# The Rayleigh–Schrödinger resolvent expansion for a many-electron state

## Problem

The Hamiltonian $H(\lambda)=H_0+\lambda V$ acts in a space of finite dimension $N$ spanned by Slater determinants, or in a symmetry block of such a space that $H_0$ and $V$ both leave invariant. Both operators are Hermitian, $\lambda$ is real, and the physical Hamiltonian is $H(1)$. The operator $H_0$ has orthonormal eigenvectors $\Phi_k$ with eigenvalues $\mathcal E_k$. The reference $\Phi=\Phi_0$ has the eigenvalue $E_0=\mathcal E_0$, which is nondegenerate in this space and lies at a distance $d>0$ from the nearest other eigenvalue. Define

$$P=|\Phi\rangle\langle\Phi|,\qquad Q=1-P,\qquad R_0=\frac{Q}{E_0-H_0}=\sum_{k\ne0}\frac{|\Phi_k\rangle\langle\Phi_k|}{E_0-\mathcal E_k}. \tag{1}$$

Write $\langle X\rangle=\langle\Phi|X|\Phi\rangle$, let $\|X\|$ be the operator norm, put $v=\|V\|$, and suppose that

$$\rho=\frac{2|\lambda|v}{d}<1. \tag{2}$$

Let $E=E_0+\Delta E$ be the eigenvalue of $H(\lambda)$ that tends to $E_0$ as $\lambda\to0$. Let $\Psi$ be its eigenvector in intermediate normalisation, $\langle\Phi|\Psi\rangle=1$. The statements to be proved are

$$\Psi=\sum_{n=0}^{\infty}\big[R_0(\lambda V-\Delta E)\big]^n\Phi, \tag{3}$$

$$\Delta E=\lambda\langle\Phi|V|\Psi\rangle, \tag{4}$$

and, with $\Delta E=\sum_{n\ge1}\lambda^nE_n$,

$$E_1=\langle V\rangle,\qquad E_2=\langle VR_0V\rangle,\qquad E_3=\langle VR_0VR_0V\rangle-E_1\langle VR_0^2V\rangle. \tag{5}$$

**(a)** Derive (3)–(5) by projecting and iterating the Schrödinger equation.

**(b)** Derive them again from the poles of the full resolvent, without using (a).

**(c)** State what each route assumes.

**(d)** Evaluate the results for minimal-basis H₂ at a bond length of 1.4 bohr, and compare them with full configuration interaction (CI).

## Preliminaries for both routes

Definition (1) gives

$$R_0(E_0-H_0)=Q,\qquad R_0\Phi=0,\qquad \langle\Phi|R_0=0,\qquad \|R_0\|=\frac1d. \tag{6}$$

By Weyl's inequality for Hermitian matrices, each eigenvalue of $H(\lambda)$, taken in ascending order, differs from the corresponding eigenvalue of $H_0$ by at most $|\lambda|v$. Under (2), the eigenvalue $E$ is therefore simple and obeys

$$|\Delta E|\le|\lambda|v<\frac d2. \tag{7}$$

Every other eigenvalue of $H(\lambda)$ lies at least $d-|\lambda|v>d/2$ away from $E_0$.

## (a) Projection and iteration

**Step 1. Rearrange the eigenvalue equation.** Let $\Psi$ be an eigenvector for $E$, with its normalisation still open. The equation $(H_0+\lambda V)\Psi=(E_0+\Delta E)\Psi$ can be written

$$(E_0-H_0)\Psi=W\Psi,\qquad W=\lambda V-\Delta E. \tag{8}$$

The shift $\Delta E$ has been placed with the perturbation, so the operator to be inverted on the left contains unperturbed energies alone.

**Step 2. Project on the complement of the reference.** Apply $R_0$ to (8). By (6), $Q\Psi=R_0W\Psi$. Since $\Psi=P\Psi+Q\Psi$,

$$(1-R_0W)\Psi=P\Psi=\Phi\,\langle\Phi|\Psi\rangle. \tag{9}$$

Equations (6) and (7) bound the operator on the left:

$$\|R_0W\|\le\frac{|\lambda|v+|\Delta E|}{d}\le\rho<1. \tag{10}$$

Hence $1-R_0W$ is invertible. If $\langle\Phi|\Psi\rangle$ were zero, (9) would force $\Psi=0$, which is no eigenvector. We may therefore scale $\Psi$ so that $\langle\Phi|\Psi\rangle=1$, and (9) becomes

$$\Psi=\Phi+R_0W\Psi. \tag{11}$$

**Step 3. Project on the reference.** Multiply (8) by $\langle\Phi|$. The left side vanishes because $\langle\Phi|H_0=E_0\langle\Phi|$. What remains is

$$0=\lambda\langle\Phi|V|\Psi\rangle-\Delta E\,\langle\Phi|\Psi\rangle,$$

and intermediate normalisation turns this into (4).

**Step 4. Iterate.** Substitute (11) into its own right side repeatedly. By induction on $m$,

$$\Psi=\sum_{n=0}^{m-1}(R_0W)^n\Phi+(R_0W)^m\Psi.$$

By (10) the last term has a norm of at most $\rho^m\|\Psi\|$, which tends to zero as $m\to\infty$. This proves (3). Each term with $n\ge1$ begins with $R_0$ and is orthogonal to $\Phi$, so every partial sum is intermediately normalised.

**Step 5. Sort by powers of $\lambda$.** At $\lambda=0$, $E_0$ is a simple root of the characteristic polynomial. By the analytic implicit function theorem, $\Delta E$ is analytic near $\lambda=0$, and so is $\Psi=(1-R_0W)^{-1}\Phi$. Write $\Psi=\sum_{n\ge0}\lambda^n\Psi^{(n)}$ with $\Psi^{(0)}=\Phi$.

The summation index in (3) counts factors of $R_0W$. It differs from the order in $\lambda$, because $W$ contains the whole series for $\Delta E$. To separate the orders, insert both power series in (11) and (4) and compare coefficients:

$$\Psi^{(n)}=R_0V\Psi^{(n-1)}-\sum_{k=1}^{n-1}E_kR_0\Psi^{(n-k)},\qquad E_n=\langle\Phi|V|\Psi^{(n-1)}\rangle. \tag{12}$$

The term $k=n$ is absent because $R_0\Phi=0$. The first two corrections to the state are

$$\Psi^{(1)}=R_0V\Phi,\qquad \Psi^{(2)}=R_0VR_0V\Phi-E_1R_0^2V\Phi.$$

Inserting $\Psi^{(0)}$, $\Psi^{(1)}$ and $\Psi^{(2)}$ in the second equation of (12) gives

$$E_1=\langle V\rangle,\qquad E_2=\langle VR_0V\rangle,\qquad E_3=\langle VR_0VR_0V\rangle-E_1\langle VR_0^2V\rangle,$$

which is (5).

## (b) Poles and residues of the full resolvent

This route obtains the energy coefficients from a trace, with no wavefunction, and then obtains the state as a residue.

**Step 1. Expand the resolvent on a circle.** Measure the complex energy $\zeta$ from $E_0$, and define

$$G(\zeta)=(E_0+\zeta-H)^{-1},\qquad G_0(\zeta)=(E_0+\zeta-H_0)^{-1}.$$

Let $C$ be the circle $|\zeta|=d/2$, traversed anticlockwise. By the preliminaries it encloses a single pole of $G$, at $\zeta=\Delta E$. On $C$ we have $\|G_0\|=2/d$, so $\|\lambda G_0V\|\le\rho<1$. The resolvent identity and its Neumann series are

$$G=G_0+\lambda G_0VG,\qquad G=\sum_{n=0}^{\infty}\lambda^n(G_0V)^nG_0, \tag{13}$$

and the series converges uniformly on $C$.

**Step 2. Write the shift as a contour integral.** By the spectral theorem, $\operatorname{Tr}G$ has a pole of residue 1 at each simple eigenvalue. Therefore

$$\Delta E=\frac1{2\pi i}\oint_C\zeta\operatorname{Tr}G\,d\zeta.$$

Insert (13) and integrate term by term. The term $n=0$ contributes nothing, since $\zeta\operatorname{Tr}G_0$ is regular inside $C$. The others give

$$E_n=\frac1{2\pi i}\oint_C\zeta\operatorname{Tr}\big[(G_0V)^nG_0\big]\,d\zeta,\qquad |\lambda^nE_n|\le\frac{Nd}{2}\,\rho^n. \tag{14}$$

The bound uses $|\operatorname{Tr}X|\le N\|X\|$ and the circumference $\pi d$. It shows that the energy series converges for $|\lambda|<d/(2v)$.

Because $dG_0/d\zeta=-G_0^2$ and the trace is cyclic,

$$\frac{d}{d\zeta}\operatorname{Tr}(G_0V)^n=-n\operatorname{Tr}\big[(G_0V)^nG_0\big].$$

Integration by parts on the closed contour leaves no boundary term, so

$$E_n=\frac1n\operatorname*{Res}_{\zeta=0}\operatorname{Tr}(G_0V)^n. \tag{15}$$

**Step 3. Evaluate the residues.** Split $G_0$ into its pole and its regular part. Expanding each denominator $E_0-\mathcal E_k+\zeta$ as a geometric series gives, for $|\zeta|<d$,

$$G_0=\frac P\zeta+R(\zeta),\qquad R(\zeta)=\sum_{j=0}^{\infty}(-\zeta)^jR_0^{j+1}=R_0-\zeta R_0^2+\dots \tag{16}$$

A trace that contains $P$ factorises into reference expectation values, through $\operatorname{Tr}(PX)=\langle X\rangle$ and $PXP=\langle X\rangle P$. Counting the positions that $P$ can occupy, we find

$$\operatorname{Tr}(G_0V)=\frac{\langle V\rangle}{\zeta}+\text{regular},$$

$$\operatorname{Tr}(G_0V)^2=\frac{\langle V\rangle^2}{\zeta^2}+\frac{2\langle VR(\zeta)V\rangle}{\zeta}+\text{regular},$$

$$\operatorname{Tr}(G_0V)^3=\frac{\langle V\rangle^3}{\zeta^3}+\frac{3\langle V\rangle\langle VR(\zeta)V\rangle}{\zeta^2}+\frac{3\langle VR(\zeta)VR(\zeta)V\rangle}{\zeta}+\text{regular}.$$

The first two residues are $\langle V\rangle$ and $2\langle VR_0V\rangle$. In the third trace, the term in $\zeta^{-3}$ has no residue. The term in $\zeta^{-2}$ picks out the part $-\zeta R_0^2$ of (16) and contributes $-3\langle V\rangle\langle VR_0^2V\rangle$. The term in $\zeta^{-1}$ contributes $3\langle VR_0VR_0V\rangle$. Division by $n=1,2,3$, as (15) requires, gives (5).

**Step 4. Factorise the resolvent acting on the reference.** On the disc $|\zeta|\le d/2$ we have $\|R(\zeta)\|\le2/d$. The vector and the scalar

$$\Omega(\zeta)=\sum_{m=0}^{\infty}\big[\lambda R(\zeta)V\big]^m\Phi,\qquad U(\zeta)=\lambda\langle\Phi|V|\Omega(\zeta)\rangle$$

are therefore analytic there. Apply the first equation of (13) to $\Phi$ and use (16):

$$G\Phi=\frac{1+\lambda\langle VG\rangle}{\zeta}\,\Phi+\lambda R(\zeta)VG\Phi.$$

Since $\langle\Phi|R(\zeta)=0$, the coefficient of $\Phi$ equals $\langle G\rangle$. Solving for $G\Phi$ gives $G\Phi=\langle G\rangle\Omega$. It follows that $\lambda\langle VG\rangle=\langle G\rangle U$, and so $\zeta\langle G\rangle=1+\langle G\rangle U$. As identities between meromorphic functions,

$$G(\zeta)\Phi=\langle G(\zeta)\rangle\,\Omega(\zeta),\qquad \langle G(\zeta)\rangle=\frac1{\zeta-U(\zeta)}. \tag{17}$$

**Step 5. Take the residue at the eigenvalue.** Let $\psi$ be the unit eigenvector for $E$. The residue of $G$ at $\zeta=\Delta E$ is $|\psi\rangle\langle\psi|$.

The overlap $\langle\psi|\Phi\rangle$ is nonzero. Otherwise $\Phi$ would be a combination of the other eigenvectors of $H$, which would give $\|(H-E_0)\Phi\|>d/2$. This contradicts $\|(H-E_0)\Phi\|=\|\lambda V\Phi\|<d/2$.

The residue of the first equation of (17) is

$$\psi\,\langle\psi|\Phi\rangle=|\langle\psi|\Phi\rangle|^2\,\Omega(\Delta E),\qquad\text{so}\qquad \Psi=\frac{\psi}{\langle\Phi|\psi\rangle}=\Omega(\Delta E).$$

Since $\langle G\rangle$ has a pole at $\Delta E$, its denominator in (17) vanishes there. Thus $\Delta E=U(\Delta E)=\lambda\langle\Phi|V|\Psi\rangle$, which is (4).

**Step 6. Remove the shift from the denominators.** Put $X=\lambda R_0V$ and $Y=-\Delta E\,R_0$. By (16), $\lambda R(\Delta E)V=\sum_{j\ge0}Y^jX$, so

$$\Psi=\sum_{m=0}^{\infty}\Big(\sum_{j=0}^{\infty}Y^jX\Big)^m\Phi.$$

An ordered product of factors $X$ and $Y$ whose rightmost factor is $X$ splits uniquely into blocks $Y^jX$. The sum therefore contains each such product once, together with the identity. Products whose rightmost factor is $Y$ may be added, because $Y\Phi=0$. The sum then runs over all ordered products.

It converges absolutely, since $\|X\|+\|Y\|\le\rho<1$, and may be regrouped by the number $n$ of factors. The products with $n$ factors add up to $(X+Y)^n$, and $X+Y=R_0(\lambda V-\Delta E)$. This proves (3).

## (c) What each route assumes

**Shared premises.** Both routes use a finite-dimensional space, a Hermitian $H_0$ and a nondegenerate $E_0$, so that $P$ has rank one and $R_0$ is bounded. Neither uses a particular form of $H_0$, and neither requires $\Phi$ to be the lowest state.

**Route (a).**

- Equations (4) and (11) follow from the eigenvalue equation and (6). They hold for any eigenvector that overlaps $\Phi$, whether or not (2) is met.
- The iteration needs $(R_0W)^m\Psi\to0$. A spectral radius of $R_0W$ below 1 is sufficient. Condition (2) and the Hermiticity of $V$ serve to secure this through (7) and (10).
- The comparison of coefficients needs analyticity near $\lambda=0$. The implicit function theorem supplies it without giving a radius of convergence.
- Intermediate normalisation is imposed before any energy coefficient is calculated.

**Route (b).**

- A contour must separate one eigenvalue from the rest, and the Neumann series must converge on it. Condition (2) secures both.
- The finite dimension makes the traces exist and enters the bound (14). The Hermiticity of $H$ gives (7) and the residue $|\psi\rangle\langle\psi|$.
- Analyticity is a result: the energy series has a radius of convergence of at least $d/(2v)$.
- The energy coefficients need no normalisation convention. Intermediate normalisation arises from the ratio of two residues in Step 5.

**A weaker form of condition (2).** Replace $V$ by $V-\kappa$, with a real constant $\kappa$. Then $\Delta E$ becomes $\Delta E-\lambda\kappa$, while $\Psi$ and $W$ are unchanged. Equation (3) keeps its form, and both sides of (4) shift equally. By (6), $E_2$ and $E_3=\langle VR_0(V-E_1)R_0V\rangle$ are unchanged too. It is therefore enough that (2) hold for the best choice of $\kappa$, with $v$ replaced by

$$v_*=\min_\kappa\|V-\kappa\|=\tfrac12(V_{\max}-V_{\min}), \tag{18}$$

where $V_{\max}$ and $V_{\min}$ are the extreme eigenvalues of $V$.

## (d) Minimal-basis H₂

**Model.** Use atomic units, fix the nuclei A and B at a distance $L$ = 1.4 bohr, and omit the constant nuclear repulsion. Each nucleus carries one normalised Gaussian, $\chi_A=(2a/\pi)^{3/4}e^{-a|\mathbf r-\mathbf A|^2}$ and likewise $\chi_B$, with an assumed exponent $a$ = 0.4 bohr⁻². All numbers below belong to this model.

**Integrals.** The overlap is $S=e^{-aL^2/2}$. By the Gaussian product theorem, $\chi_A^2$ and $\chi_B^2$ are unit Gaussian charges of exponent $2a$ on the nuclei, and $\chi_A\chi_B$ is $S$ times such a charge at the midpoint. Define

$$f_p(r)=\frac{\operatorname{erf}(\sqrt p\,r)}{r},\qquad f_p(0)=2\sqrt{p/\pi}.$$

One such charge has the potential $f_{2a}(r)$, and two of them repel with the energy $f_a(r)$. The one-electron integrals, kinetic energy plus nuclear attraction, are

$$h_{AA}=\tfrac32a-f_{2a}(0)-f_{2a}(L),\qquad h_{AB}=S\big[\tfrac12a(3-aL^2)-2f_{2a}(L/2)\big].$$

Inversion symmetry fixes the orbitals $\sigma_{g,u}=(\chi_A\pm\chi_B)/\sqrt{2(1\pm S)}$, for which $h_{g,u}=(h_{AA}\pm h_{AB})/(1\pm S)$. Put $u_0=f_a(0)$, $u_1=f_a(L/2)$ and $u_2=f_a(L)$. The Coulomb integrals $J$ and the exchange integral $K$ are

$$J_{gg,uu}=\frac{u_0+u_2\pm4Su_1+2S^2u_0}{2(1\pm S)^2},\qquad J_{gu}=\frac{u_0+u_2-2S^2u_0}{2(1-S^2)},\qquad K=\frac{u_0-u_2}{2(1-S^2)}.$$

The Fock operator of the configuration $\sigma_g^2$ has the orbital energies $\varepsilon_g=h_g+J_{gg}$ and $\varepsilon_u=h_u+J_{gu}+(J_{gu}-K)$.

| Quantity | Value (hartree) | Quantity | Value (hartree) |
|---|---|---|---|
| $\varepsilon_g$ | -0.5123 | $J_{uu}$ | 0.5673 |
| $\varepsilon_u$ | 0.5099 | $J_{gu}$ | 0.5759 |
| $J_{gg}$ | 0.6658 | $K$ | 0.1378 |

**Partition.** Take $H_0$ as the sum of the two Fock operators (Møller–Plesset partition). Determinants with one electron in each orbital are odd under inversion. The even block is thus spanned by $\Phi=|\sigma_g\bar\sigma_g|$ and $D=|\sigma_u\bar\sigma_u|$, where a bar marks spin down. By the Slater–Condon rules, $H(1)$ has the diagonal elements $2h_g+J_{gg}$ and $2h_u+J_{uu}$ and the coupling $K$. Hence

$$H_0=\begin{pmatrix}2\varepsilon_g&0\\0&2\varepsilon_u\end{pmatrix},\qquad V=\begin{pmatrix}-J_{gg}&K\\K&J_{uu}+2(h_u-\varepsilon_u)\end{pmatrix},\qquad R_0=-\frac{|D\rangle\langle D|}{d}.$$

The gap is $d=2(\varepsilon_u-\varepsilon_g)$ = 2.0445 hartree. The diagonal elements of $V$ differ by $w=V_{DD}-V_{\Phi\Phi}$ = -0.7949 hartree.

**Validity.** At $\lambda=1$ the unshifted norm gives $2v/d$ = 1.45, which violates (2). Equation (18) gives $v_*=\sqrt{w^2/4+K^2}$ and $2v_*/d$ = 0.411. This is below 1, so (3)–(5) apply.

**Energy coefficients.** Equation (5) gives $E_1=-J_{gg}$, so that $E_0+E_1=2h_g+J_{gg}$ is the electronic Hartree–Fock energy. The next two orders are

$$E_2=-\frac{K^2}{d},\qquad E_3=\frac{K^2V_{DD}}{d^2}-E_1\frac{K^2}{d^2}=\frac{K^2w}{d^2}. \tag{19}$$

**Summing the resolvent series.** At $\lambda=1$ define the correlation energy $E_c=\Delta E-E_1$. Then

$$R_0W\Phi=-\frac Kd\,D,\qquad R_0WD=qD,\qquad q=\frac{E_c-w}{d}.$$

Series (3) is geometric, with the ratio $q$ = 0.381, and it sums to

$$\Psi=\Phi+cD,\qquad c=-\frac{K}{d(1-q)}=-\frac{K}{d+w-E_c}.$$

Equation (4) reads $E_c=Kc$, or $E_c(E_c-d-w)=K^2$. This is the secular equation of full CI in the block. Its lower root gives $c$ = -0.1089.

**Comparison with full CI.** For general $\lambda$, diagonalisation gives

$$\Delta E-\lambda E_1=\frac{d+\lambda w}{2}-\sqrt{\frac{(d+\lambda w)^2}{4}+K^2\lambda^2}=-\frac{K^2}{d}\lambda^2+\frac{K^2w}{d^2}\lambda^3+O(\lambda^4), \tag{20}$$

in agreement with (19). At $\lambda=1$ the values are:

| Contribution | Energy (hartree) | Share of $E_c$ (%) |
|---|---|---|
| $E_2$ | -0.00928 | 61.9 |
| $E_3$ | -0.00361 | 24.0 |
| $E_2+E_3$ | -0.01289 | 85.9 |
| $E_c$ (full CI) | -0.01501 | 100 |

The square root in (20) has its branch points at $\lambda=-d/(w\pm2iK)$. The radius of convergence of the energy series is their common modulus, $d/|w\pm2iK|=d/(2v_*)$ = 2.43. The model thus attains the lower bound from route (b), and its series converges to the full CI energy at $\lambda=1$.

Both truncations of the series recover less of the full CI result as the coupling grows, and both fall far short well before the radius of convergence is reached. The plot shows $\lambda^2E_2$ and $\lambda^2E_2+\lambda^3E_3$ as shares of the exact $\Delta E-\lambda E_1$ in (20), with $L$ = 1.4 bohr and $a$ = 0.4 bohr⁻² held fixed. The third order improves the result over the whole range, and at the physical value $\lambda=1$ it raises the share from 61.9% to 85.9%.

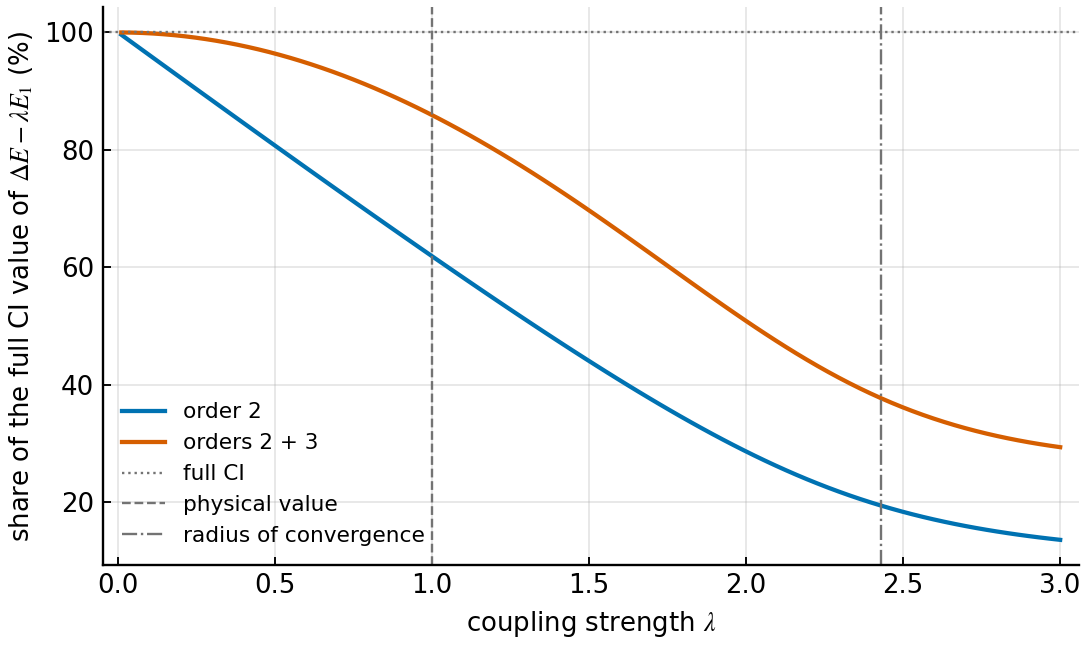

